# Sintered Ag array: one neck function, three grains

I want the conductivity and the axial stiffness of a simple cubic array of equal spheres, radius $R$, joined by circular necks of radius $a$. Two small pieces suffice: one function on the neck disk, and a column of three grains with one unknown.

**Premises**

- The metal is homogeneous, with conductivity $\sigma$, and elastically isotropic, with Young modulus $E$ and Poisson ratio $\nu$. Strains are small.
- I work to leading order in $a/R$: each side of a neck is a half-space, each grain centre has one potential and one displacement, and the centre spacing is $2R$.
- Ohm's law is local, which I take to require $a\gg\ell$, with $\ell$ the electron mean free path.
- The bonds are perfect, and surfaces outside the necks carry neither current nor traction.
- The field or the uniaxial stress lies along a cube axis. Tension and elongation are positive.

## One function for both neck problems

The neck plane is a mirror plane. With opposite potentials far away on its two sides, the disk is an equipotential. With the two sides pulled apart, the disk stays flat and its shear traction vanishes by symmetry. A bonded neck therefore poses the frictionless flat-disk problem on each side.

On the surface of a half-space, a point current $I$ and a normal point force $F$ produce, at distance $s$,

$$\phi=\frac{I}{2\pi\sigma s},\qquad u=\frac{(1-\nu^2)F}{\pi E s}.$$

The first follows from spreading $I$ over a hemisphere; the second is Boussinesq's solution. Both kernels are $1/s$, so I try one normalised density for current and for normal traction:

$$f(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}},\qquad \int_0^a f(r)\,2\pi r\,dr=1.$$

I now need

$$J(r)=\int_{\text{disk}}\frac{dA'}{|\mathbf r-\mathbf r'|\sqrt{a^2-r'^2}}.$$

Take polar coordinates $(s,\varphi)$ about the field point, with $\varphi$ measured from the outward radial direction. The area element $s\,ds\,d\varphi$ cancels the $1/s$. With $B^2=a^2-r^2\sin^2\varphi$, the radicand is $B^2-(s+r\cos\varphi)^2$, and for $r<a$

$$J=\int_0^{2\pi}\left[\frac{\pi}{2}-\arcsin\frac{r\cos\varphi}{B}\right]d\varphi=\pi^2.$$

The arcsine changes sign under $\varphi\to\varphi+\pi$ and integrates to zero. $J$ does not depend on $r$, so this single function satisfies the disk condition in both problems. One side of the neck gives

$$\frac{\phi}{I}=\frac{1}{2\pi\sigma}\,\frac{\pi^2}{2\pi a}=\frac{1}{4\sigma a},\qquad
\frac{u}{F}=\frac{1-\nu^2}{\pi E}\,\frac{\pi^2}{2\pi a}=\frac{1-\nu^2}{2Ea}.$$

Two sides act in series. The neck conductance $g$ and the neck stiffness $S$ are therefore

$$g=2\sigma a,\qquad S=\frac{Ea}{1-\nu^2}.$$

The same integral also shows where the small-neck premise enters. For a surface point at $r>a$, each line that crosses the disk contributes $\pi$, and such lines fill an angle $2\arcsin(a/r)$. The potential or normal displacement there, divided by its disk value, is

$$\frac{2}{\pi}\arcsin\frac{a}{r}.$$

At $r=R$ this tends to zero linearly with $a/R$.

The plot below shows this ratio against $a/r$, from far away on the left to the neck edge on the right, together with the value $2a/(\pi r)$ for the same current or force applied at a point. Far from the neck the two merge, which is the linear limit. Towards the edge the disk curve rises above the line and steepens until it reaches 1 at $r=a$.

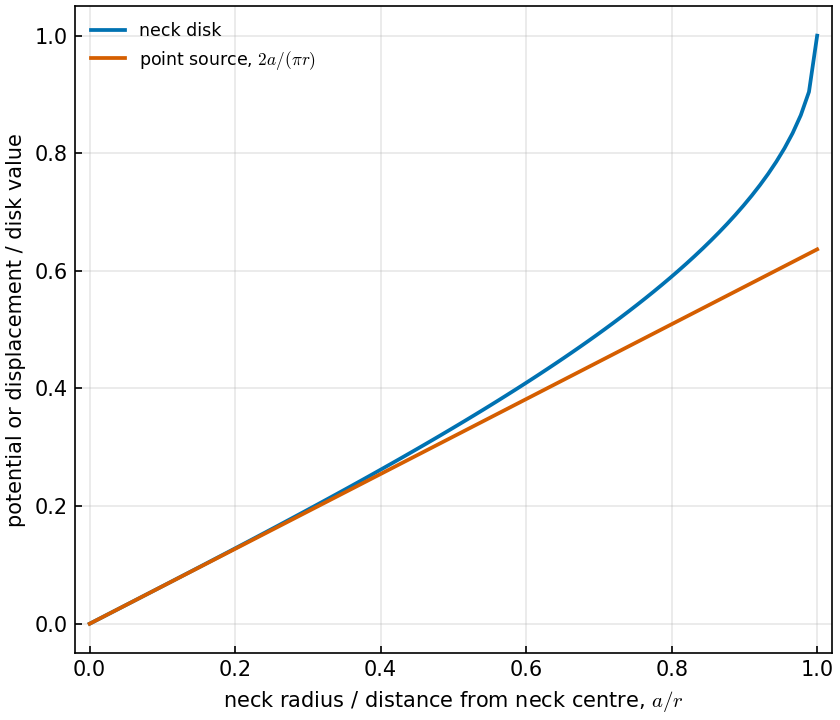

## Three grains, one unknown

I hold the outer two centres of a three-grain column at potentials $V$ and $0$. The middle potential $v$ obeys

$$g(V-v)=gv\quad\Rightarrow\quad v=\frac V2,\qquad I=\frac{gV}{2}.$$

The centres span a length $4R$, and the column occupies an area $(2R)^2$ of the array. Hence

$$\sigma_{\rm eff}=\frac{I}{V}\,\frac{4R}{(2R)^2}=\frac{g}{2R}=\sigma\frac aR.$$

For an end-to-end elongation $\Delta$, the middle centre moves by half of it, and $F=S\Delta/2$. The stress is $F/(2R)^2$ and the strain is $\Delta/(4R)$, so

$$E_{\rm eff}=\frac{S}{2R}=\frac{E\,a}{2R(1-\nu^2)}.$$

## Comparison with the full array

**Longer columns.** $N$ equal necks in series have conductance $g/N$ over a length $2RN$. The product of the two is $2Rg$ for every $N$, so the three-grain column already gives the network value.

**Side necks.** Put two such columns next to each other and join their middle grains by one more neck. In units of $g$ and $V$,

$$\begin{pmatrix}3&-1\\-1&3\end{pmatrix}\begin{pmatrix}v_1\\v_2\end{pmatrix}=\begin{pmatrix}1\\1\end{pmatrix}\quad\Rightarrow\quad v_1=v_2=\frac12.$$

The side neck carries no current. In the cubic array, all grains of one layer likewise share one potential and one axial displacement. Side necks then see no potential difference and no relative sliding, and under uniaxial stress they carry no normal force. The columns decouple, and the three-grain results are those of the array:

$$\boxed{\frac{\sigma_{\rm eff}}{\sigma}=\frac aR,\qquad \frac{E_{\rm eff}}{E}=\frac{a}{2R(1-\nu^2)},\qquad \frac{\sigma_{\rm eff}/\sigma}{E_{\rm eff}/E}=2(1-\nu^2)}$$

The neck size cancels from the last ratio. For $0\le\nu\le\tfrac12$ it lies between $\tfrac32$ and $2$.

## Numbers for an Ag model

I set $a=$ 2000 nm and $R=$ 20000 nm. The mean free path is assumed to be 50 nm, less than a tenth of the neck radius, and the metal's conductivity is assumed to be 5 × 10⁷ S/m.

For the elastic part I use the room-temperature constants of fcc Ag compiled by Blaschke: $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. I replace the cubic crystal by the isotropic solid of its Voigt average, which is a model assumption:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

This gives $E=$ 91.3 GPa and $\nu=$ 0.353.

| Quantity | Electrical | Elastic |
|---|---:|---:|
| One neck | 200 S | 2.09 × 10⁵ N/m |
| Three grains, end to end | 100 S | 1.04 × 10⁵ N/m |
| Effective value from three grains | 5.00 × 10⁶ S/m | 5.22 GPa |
| Array formula | 5.00 × 10⁶ S/m | 5.22 GPa |
| Fraction of the solid metal | 0.100 | 0.0571 |

The last row has the ratio 1.75, equal to $2(1-\nu^2)$. At surface distance $R$ from a neck centre, the half-space disturbance retains a fraction 0.0638 of its disk value.

Eliminating $a/R$ turns a conductivity reading into a stiffness:

$$E_{\rm eff}=\frac{E}{2(1-\nu^2)}\,\frac{\sigma_{\rm eff}}{\sigma}.$$

For a made-up reading $\sigma_{\rm eff}/\sigma=$ 0.15, the model gives $E_{\rm eff}=$ 7.83 GPa. Neither the assumed conductivity nor the grain size enters this step.